# Stitch overlap for a given yield: limits and scaling

Dear colleague,

The drawn overlap of a trench stitch is a sum of two parts: a fixed length that pullback and the overlap requirement consume, and a statistical length proportional to the placement deviation. Their ratio tells which part makes up more of the stitch. Below I derive the rule, follow each parameter to its limits, and put numbers to trenches for copper with 8 nm pullback per end. The premises are geometric, so no property of copper enters.

## Premises and the rule

A trench is split between two masks. The piece on mask 1 comes from the left and the piece on mask 2 from the right; they are drawn with a common length $L$ along the trench. In print, the first end retreats by a mean pullback $b_1$ and the second by $b_2$. Let $e_1$ and $e_2$ be the random displacements of the two printed ends and $e_o$ the overlay displacement of mask 2 relative to mask 1, all counted positive to the right. The printed overlap is

$$O = L-b_1-b_2-\Delta,\qquad \Delta=e_2+e_o-e_1 .$$

A positive $\Delta$ shortens the overlap. At each of $N$ stitches $\Delta$ is normal with zero mean and standard deviation $s$. A stitch fails if $O<m$, where $m$ is the required printed overlap. The yield meant here is the probability that no stitch fails, and it shall be at least $1-f$, with $0<f<1$.

Write $B=m+b_1+b_2$. One stitch fails with probability

$$p=Q\!\left(\frac{L-B}{s}\right),\qquad Q(x)=\frac{1}{\sqrt{2\pi}}\int_x^\infty e^{-t^2/2}\,dt=\tfrac12\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2}\right).$$

Boole's inequality bounds the probability $P$ of any failure by $Np$, whatever the dependence between stitches. Let $z(q)$ be the upper-tail normal quantile, defined by $Q(z(q))=q$. Then

$$L\ \ge\ m+b_1+b_2+s\,z(f/N)\quad\Longrightarrow\quad P\le f .$$

A strictly longer overlap gives $P<f$. Where no argument is written, $z$ stands for $z(f/N)$, and $L$ for the smallest length that the rule allows.

## What dimensional analysis leaves

The problem has five lengths, $L,m,b_1,b_2,s$, and two pure numbers, $f$ and $N$. Measuring lengths in units of $s$ leaves $L/s$ as a function of $m/s$, $b_1/s$, $b_2/s$, $f$ and $N$. The failure condition reads $\Delta>L-B$, so the three consumed lengths enter through their sum:

$$\frac{L}{s}=\frac{B}{s}+F(f,N).$$

The function $F$ depends on how the stitches are correlated. Boole's inequality supplies the choice $F=z(f/N)$, which merges $f$ and $N$ into one number. What remains is a single ratio,

$$\frac{L}{B}=1+\rho,\qquad \rho=\frac{s\,z}{B}.$$

For $\rho\ll1$ the stitch is limited by pullback and requirement; for $\rho\gg1$ it is limited by placement statistics. The crossover is $\rho=1$, where $L=2B$.

## Numbers for the trench stitch

Take a model layout with an assumed requirement $m$ = 10 nm, an assumed count $N$ = 10⁶ and an assumed failure budget $f$ = 0.01. The overlay displacement has an assumed standard deviation $\sigma_o$ = 2 nm, and the two end displacements have assumed standard deviations $\sigma_1$ = 1.5 nm and $\sigma_2$ = 1.5 nm. The three contributions at one stitch are taken as independent and normal, so their variances add:

$$s=\sqrt{\sigma_o^2+\sigma_1^2+\sigma_2^2}.$$

| Quantity | Value |
|---|---|
| $s$ | 2.92 nm |
| $f/N$ | 1.00 × 10⁻⁸ |
| $z$ | 5.61 |
| Consumed length $B$ | 26 nm |
| Statistical length $s\,z$ | 16.4 nm |
| Drawn overlap $L$ | 42.4 nm |
| Ratio $\rho$ | 0.629 |

Since $\rho$ is below 1, the consumed length is the larger part. These are results of the model layout and change with its assumed parameters.

## Small and large deviation $s$

At fixed $f/N$ the rule is linear in $s$. For small $s$ the overlap tends to $B$, and the correction $s\,z$ has no higher terms. For large $s$,

$$L=s\,z\left(1+\frac{B}{s\,z}\right),$$

so the overlap tends to $s\,z$ with relative correction $B/(s\,z)$. The two parts are equal at $s^*=B/z$, which is 4.63 nm for the model.

The deviation has its own crossover. Let $\sigma_e=\sqrt{\sigma_1^2+\sigma_2^2}$ be the part due to the two ends. Expanding the square root gives

$$s=\sigma_e+\frac{\sigma_o^2}{2\sigma_e}+\dots\quad(\sigma_o\ll\sigma_e),\qquad s=\sigma_o+\frac{\sigma_e^2}{2\sigma_o}+\dots\quad(\sigma_o\gg\sigma_e).$$

Small overlay errors therefore cost length quadratically, and large ones linearly. The crossover $\sigma_o=\sigma_e$ lies at 2.12 nm, slightly above the assumed overlay deviation. Perfect overlay would leave $L=B+\sigma_e z$ = 37.9 nm, a gain of 4.46 nm.

## Small and large requirement and pullback

The consumed lengths enter linearly, each with slope 1. For small $m$ the overlap tends to $b_1+b_2+s\,z$, the length that makes the printed ends just meet at the failure limit. For large $m$ it tends to $m$, with relative correction $(b_1+b_2+s\,z)/m$. The crossover is $m^*=b_1+b_2+s\,z$.

With equal pullbacks $b_1=b_2=b$, the overlap tends to $m+s\,z$ for small $b$, with correction $2b$. For large $b$ it tends to $2b$, with relative correction $(m+s\,z)/(2b)$. The crossover is $b^*=(m+s\,z)/2$. Each nanometre removed from the pullback of both ends shortens the drawn overlap by two nanometres in every regime.

## Small $f/N$: the tail

Write $q=f/N$ and substitute $t=z+u$ in the tail integral:

$$Q(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,R(z),\qquad R(z)=\int_0^\infty e^{-zu-u^2/2}\,du .$$

The function $R$ decreases with $z$, because its integrand does. For $z>0$ it lies below $\int_0^\infty e^{-zu}du=1/z$. Expanding $e^{-u^2/2}$ gives the large-$z$ series

$$R(z)=\frac1z-\frac1{z^3}+\frac3{z^5}-\dots$$

Take the logarithm of $Q(z)=q$, multiply by $-2$, and keep the first correction:

$$z^2+\ln z^2+\frac{2}{z^2}+\dots=\ln\frac{1}{2\pi q^2}.$$

Without the term $2/z^2$ the solution is $z^2=w$, where $w+\ln w=\ln[1/(2\pi q^2)]$. Hence $w=W\!\left(1/(2\pi q^2)\right)$, with $W$ the principal branch of the Lambert function. Restoring the term shifts $z^2$ by $-2/w$ to leading order, so

$$z=\sqrt{w}-w^{-3/2}+O(w^{-5/2}).$$

For the model this gives 5.6115, against 5.6120 from the quantile equation.

For scaling, set $\Lambda=\ln(N/f)$. Then $w+\ln w=2\Lambda-\ln 2\pi$, and replacing $\ln w$ by its leading value $\ln 2\Lambda$ yields

$$z=\sqrt{2\Lambda}-\frac{\ln(4\pi\Lambda)}{2\sqrt{2\Lambda}}+\dots$$

The leading term is 6.07 and the corrected form gives 5.62. The statistical length thus grows as the square root of a logarithm when the layout grows or the budget shrinks.

Since $\Lambda=\ln N+\ln(1/f)$, the two causes contribute equally at $N=1/f$. For $N\ll1/f$, in the sense that $\ln N\ll\ln(1/f)$, the failure budget sets the quantile; in the opposite case the stitch count does. In the model $1/f$ is 100, which lies below $N$, so the count contributes more to $\Lambda$.

## Moderate $f/N$: the centre

For $N\ge2$ and $f<1$ the ratio $f/N$ stays below $1/2$, so $z$ is positive. It can vanish or turn negative for a single stitch whose budget $f$ is at least $1/2$. Near the centre,

$$Q(z)=\frac12-\frac{1}{\sqrt{2\pi}}\left(z-\frac{z^3}{6}+\dots\right).$$

Define $u=\sqrt{2\pi}\,(1/2-f/N)$. Inverting the series gives

$$z=u+\frac{u^3}{6}+O(u^5).$$

At $f/N=1/2$ the statistical length vanishes and $L=B$.

I place the crossover between centre and tail at $z=1$, where the first two terms of the series for $R$ have equal size. It corresponds to $f/N=Q(1)$ = 0.159. The model has a far smaller ratio and lies in the tail.

## The price of more stitches

Differentiating $Q(z)=f/N$ at fixed $f$, with $N$ treated as continuous, gives

$$\frac{\partial L}{\partial\ln N}=s\,R(z).$$

At fixed $N$ the same length is the cost per unit of $\ln(1/f)$. It is the natural length scale of the tail: $s\,R(z)$ is 0.504 nm in the model, and tends to $s/z$ for large $z$. Because $R$ decreases, multiplying $N$ by a factor $k>1$ costs less than $s\,R(z)\ln k$. A tenfold stitch count adds 1.12 nm, below the bound of 1.16 nm.

## How much the dependence between stitches matters

The rule assumes nothing about correlations. The best and worst cases can both be found.

*Best case.* For any dependence, $P\ge p$, since the failure of any given stitch already counts as a failure of the layout. A length below $B+s\,z(f)$ therefore misses the target. If all stitches share the same $\Delta$, then $P=p$ and that length suffices.

*Worst case.* Let $U$ be uniform on $[0,1)$ and set $U_i=(U+ip)\bmod 1$ for $i=0,\dots,N-1$. Each $U_i$ is uniform, so $\Delta_i=s\,z(U_i)$ is normal with standard deviation $s$. Stitch $i$ fails when $U_i<p$, which happens on an arc of length $p$ of the unit circle. The $N$ arcs adjoin one another, hence $P=\min(1,Np)$. Any $L$ shorter than the rule has $p>f/N$ and gives $P>f$ here. The rule cannot be shortened without information on the dependence.

The smallest sufficient overlap $L_\mathrm{min}$ for a given dependence therefore obeys

$$B+s\,z(f)\ \le\ L_{\min}\ \le\ B+s\,z(f/N).$$

For the model the ends of this interval are 32.8 nm and 42.4 nm. For $f<1/2$ the slope $s\,R$ bounds the width:

$$s\,[z(f/N)-z(f)]\le s\,R(z(f))\ln N<\frac{s\ln N}{z(f)} .$$

At fixed $N$ the interval closes as $f\to0$, because $z(f)$ grows without limit. At fixed $f$ and growing $N$ it opens as $s\sqrt{2\ln N}$.

The gap between the two bounds on $L_{\min}$ widens from zero at a single stitch, and each further decade of $N$ adds less to it than the one before. The bounds are plotted against the stitch count, with $f$ = 0.01, $s$ = 2.92 nm and $B$ = 26 nm held fixed; the vertical line marks the model layout.

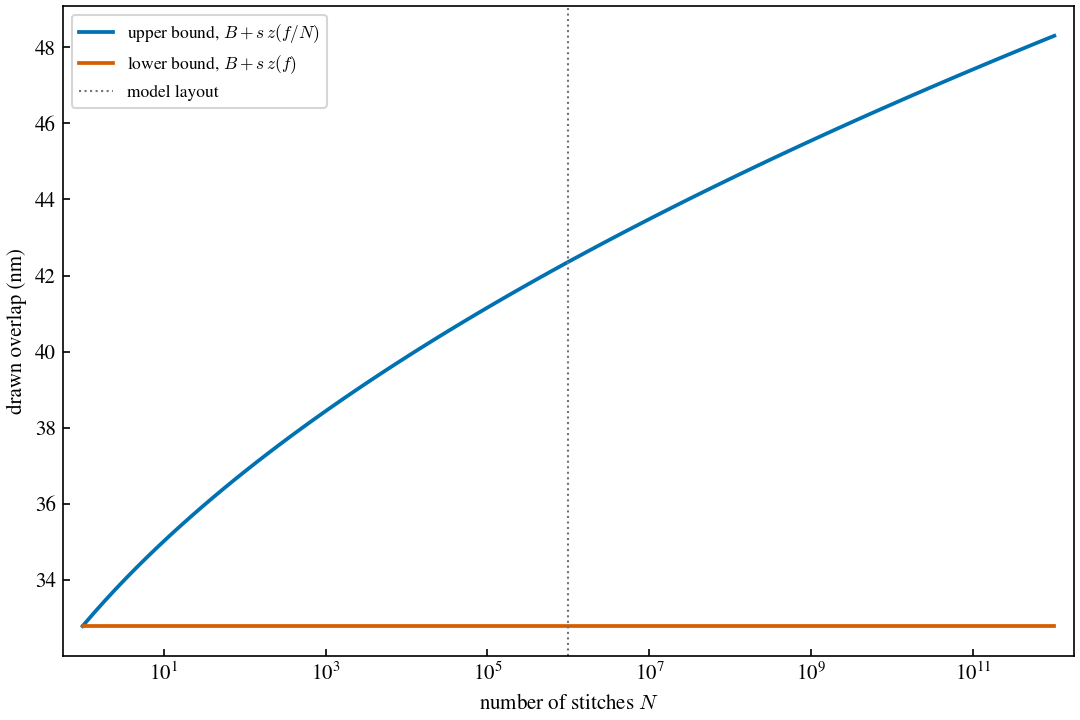

*Independent stitches.* Here $P=1-(1-p)^N$, and the target permits

$$p=1-(1-f)^{1/N}=\frac fN\left[1+\frac{(N-1)f}{2N}+O(f^2)\right].$$

The overlap shrinks by $s\,R(z)(N-1)f/(2N)$ to leading order in $f$. In the model the full calculation gives a saving of 0.00253 nm. Proving independence would thus gain far less length than proving a shared deviation.

## How errors in the inputs change the yield

Suppose $L$ is already drawn and $s$ differs from plan. With $x=(L-B)/s$,

$$\frac{\partial\ln p}{\partial\ln s}=\frac{x}{R(x)} .$$

For small positive $x$ the exponent tends to $x\sqrt{2/\pi}$, since $R(0)=\sqrt{\pi/2}$. For large $x$ it becomes $x^2+1-2/x^2+\dots$, by inversion of the series for $R$. At the model's design point it is 32.4. If $s$ is a tenth larger than planned, the bound $Np$ rises from 0.01 to 0.168.

An error in the pullback acts through the length $s\,R$. If the total pullback exceeds its planned value by $\delta>0$, then $p$ grows by a factor below $e^{\delta/(sR(z))}$, because $1/R$ becomes smaller on the way down from $z$. An assumed excess of 1 nm raises $Np$ to 0.0686.

This fixes the size of a useful measurement. Let $s^2$ be estimated as the mean of $\Delta^2$ over $n$ independent stitches, with the mean of $\Delta$ known to be zero. The variance of $\Delta^2$ is $2s^4$, so for large $n$ the estimate of $s$ has relative standard deviation $1/\sqrt{2n}$. To first order, $\ln p$ is then uncertain by $z/(R\sqrt{2n})$. This equals 1 at

$$n_e=\frac12\left(\frac{z}{R(z)}\right)^2\simeq\frac{z^4}{2}\quad(z\gg1),$$

which is 526 for the model. With $n\gg n_e$ the sampling error of $s$ changes the predicted failure probability by a small fraction.

## Where the crossovers lie

Each row varies one parameter and holds the others at the model's values. The first five crossovers mark equality between the varied contribution and the rest of $L$, or, for $N$ and $f$, equality of $s\,z$ and $B$. The last marks equality within $s$.

| Parameter | Crossover | Value at crossover | Model value |
|---|---|---|---|
| $s$ | $B/z$ | 4.63 nm | 2.92 nm |
| $m$ | $b_1+b_2+s\,z$ | 32.4 nm | 10 nm |
| $b$ per end | $(m+s\,z)/2$ | 13.2 nm | 8 nm |
| $N$ | $f/Q(B/s)$ | 4.21 × 10¹⁶ | 10⁶ |
| $f$ | $N\,Q(B/s)$ | 2.38 × 10⁻¹³ | 0.01 |
| $\sigma_o$ | $\sigma_e$ | 2.12 nm | 2 nm |

The crossovers in $N$ and $f$ lie many powers of ten from the model's values, while those in the lengths lie within a factor of four. For this stitch the route from one regime to the other therefore runs through the lengths. Removing all pullback would shorten $L$ by 16 nm; removing all overlay error would shorten it by 4.46 nm. 